\section*{How does frozen CO respond to a change in the burner?}

A methane--oxygen burner destroys CF$_4$, and a water spray quenches the lean exhaust. Four changes are made, one at a time:
\begin{enumerate}
\item Finer droplets double the cooling rate $q$.
\item The O$_2$ partial pressure is doubled.
\item More CF$_4$ lowers the water vapour pressure to 0.7 of its value.
\item The flame is hotter: cooling starts at 2200 K instead of 2000 K.
\end{enumerate}
All other conditions stay fixed. Does the ratio $r=p_{\mathrm{CO}}/p_{\mathrm{CO_2}}$ after the quench rise or fall, and by what factor?

\subsection*{The result to use}

Let $K$ belong to CO $+\tfrac12$O$_2$ $\rightleftharpoons$ CO$_2$, with pressures relative to 1 bar. Let $\Delta H$ and $\Delta S$ be the magnitudes of its negative reaction enthalpy and entropy, both taken as constant. CO is scarce, so the pressures of CO$_2$, O$_2$ and H$_2$O are held constant while CO freezes. Then
\begin{equation}
\frac{dr}{dt}=-\frac{r-r_{\mathrm{eq}}}{\tau_c},\qquad
r_{\mathrm{eq}}=\frac{1}{K\sqrt{p_{\mathrm{O_2}}}},\qquad
K=e^{\Delta H/RT-\Delta S/R}.
\end{equation}
During cooling at $q=-dT/dt>0$, $r_{\mathrm{eq}}$ falls by a factor $e$ in the local time $RT^2/(\Delta H\,q)$. CO freezes where the relaxation time equals this time:
\begin{equation}
\tau_c(T_f)=\frac{RT_f^2}{\Delta H\,q}.
\end{equation}

To find what remains, take $\tau_c\propto e^{E/RT}$ and set $s=(\Delta H/R)(1/T-1/T_f)$. The rate equation becomes
\begin{equation}
\frac{dr}{ds}=-\varphi\,(r-r_f e^{-s}),\qquad
\varphi=\frac{RT^2}{\Delta H\,q\,\tau_c},\qquad
r_f=r_{\mathrm{eq}}(T_f).
\end{equation}
Expanding $\ln\varphi$ to first order about $T_f$ gives $\varphi=e^{-bs}$ with $b=(E+2RT_f)/\Delta H$. With $w=e^{-bs}/b$ and a start far above $T_f$, integration gives
\begin{equation}
r_\infty=r_f\int_0^\infty (bw)^{1/b}e^{-w}\,dw
=C\,r_f,\qquad C=b^{1/b}\,\Gamma(1+1/b).
\end{equation}
The estimate $r_\infty\approx r_f$ therefore carries the factor $C$.

\subsection*{Reasoning first}

CO is consumed by CO $+$ OH $\rightleftharpoons$ CO$_2$ $+$ H. The model keeps OH and H in equilibrium with H$_2$O and O$_2$. From $\tfrac12$H$_2$O $+\tfrac14$O$_2$ $\rightleftharpoons$ OH, at a given temperature,
\begin{equation}
\tau_c\propto p_{\mathrm{H_2O}}^{-1/2}\,p_{\mathrm{O_2}}^{-1/4}.
\end{equation}

\textbf{Faster quench: CO rises.} The gas has less time to follow equilibrium, so it freezes at a higher temperature, where equilibrium holds more CO.

\textbf{More O$_2$: CO falls, for two reasons.} Equilibrium CO is lower at each temperature, and the additional OH lowers $T_f$.

\textbf{More CF$_4$: CO rises.} The overall reaction CF$_4$ $+$ 2H$_2$O $\to$ CO$_2$ $+$ 4HF takes up water. Less OH forms, and $\tau_c$ grows. The added CO$_2$ does not alter $r$, since neither $r_{\mathrm{eq}}$ nor $\tau_c$ contains its pressure.

\textbf{Hotter flame: no visible change.} More CO is present at the start, but it relaxes before the gas reaches $T_f$.

\subsection*{Then the size}

Take logarithms of the freezing condition and differentiate. At fixed $E$ and $\Delta H$,
\begin{equation}
dT_f=\frac{RT_f^2}{E+2RT_f}\;d\ln(q\tau_c)_T ,
\end{equation}
where the subscript means that $\tau_c$ is compared at fixed temperature. Since $d\ln r_{\mathrm{eq}}/dT=\Delta H/RT^2$ at fixed pressure, holding $C$ fixed gives
\begin{equation}
r_\infty\propto q^{\,n}\;p_{\mathrm{O_2}}^{-(1/2+n/4)}\;p_{\mathrm{H_2O}}^{-n/2},
\qquad n=\frac{\Delta H}{E+2RT_f}=\frac1b .
\end{equation}
The exponents are local slopes, here applied to finite changes.

The model has assumed values $\Delta H=$ 280 kJ/mol, $\Delta S=$ 85 J/(mol K), $E=$ 160 kJ/mol and $\tau_c=$ 5 ms at the assumed reference temperature of 1500 K. The base case has $q=$ 2.0 × 10⁴ K/s and $p_{\mathrm{O_2}}=$ 0.05 bar, and cools from equilibrium at 2000 K to 600 K.

The freezing condition gives $T_f=$ 1542 K, hence $n=$ 1.51 and $C=$ 0.719. The formula leaves 29.0 CO molecules per million CO$_2$ molecules. Direct integration of the rate equation, without expanding $\ln\varphi$, leaves 28.6.

The factors by which $r_\infty$ changes are:

\begin{center}
\begin{tabular}{lcc}
Change & Power law & Direct integration\\ \hline
Cooling rate doubled & 2.84 & 2.85\\
O$_2$ pressure doubled & 0.544 & 0.544\\
Water vapour lowered by CF$_4$ & 1.31 & 1.31\\
Hotter flame & 1 & 1
\end{tabular}
\end{center}

Doubling $q$ moves $T_f$ up to 1619 K. Because $n>1$ in this model, CO grows more than in proportion to the cooling rate.

How does CO leave equilibrium as the gas cools? The plot shows $r_{\mathrm{eq}}$ and the ratio $r$ from the rate equation with $\ln\varphi$ expanded about $T_f$, for $q=$ 2.0 × 10⁴ K/s and for twice that rate, with the gas composition fixed at $p_{\mathrm{O_2}}=$ 0.05 bar. Read from right to left, each curve is already above equilibrium at its $T_f$ and then levels off, at a higher ratio for the faster quench.

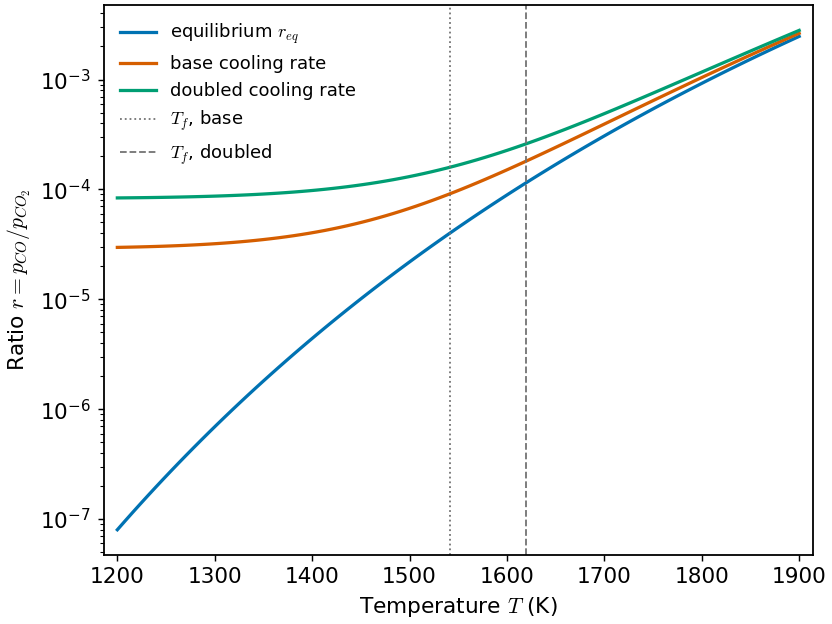

For the hotter flame, the memory of the initial CO is multiplied by $e^{-m}$, with
\begin{equation}
m=\int_{T_{\mathrm{end}}}^{T_{\mathrm{start}}}\frac{dT}{q\,\tau_c(T)} .
\end{equation}
Already in the base case $m=$ 43.1, so the starting CO is forgotten. The quench rate and the gas composition near $T_f$ set the residue.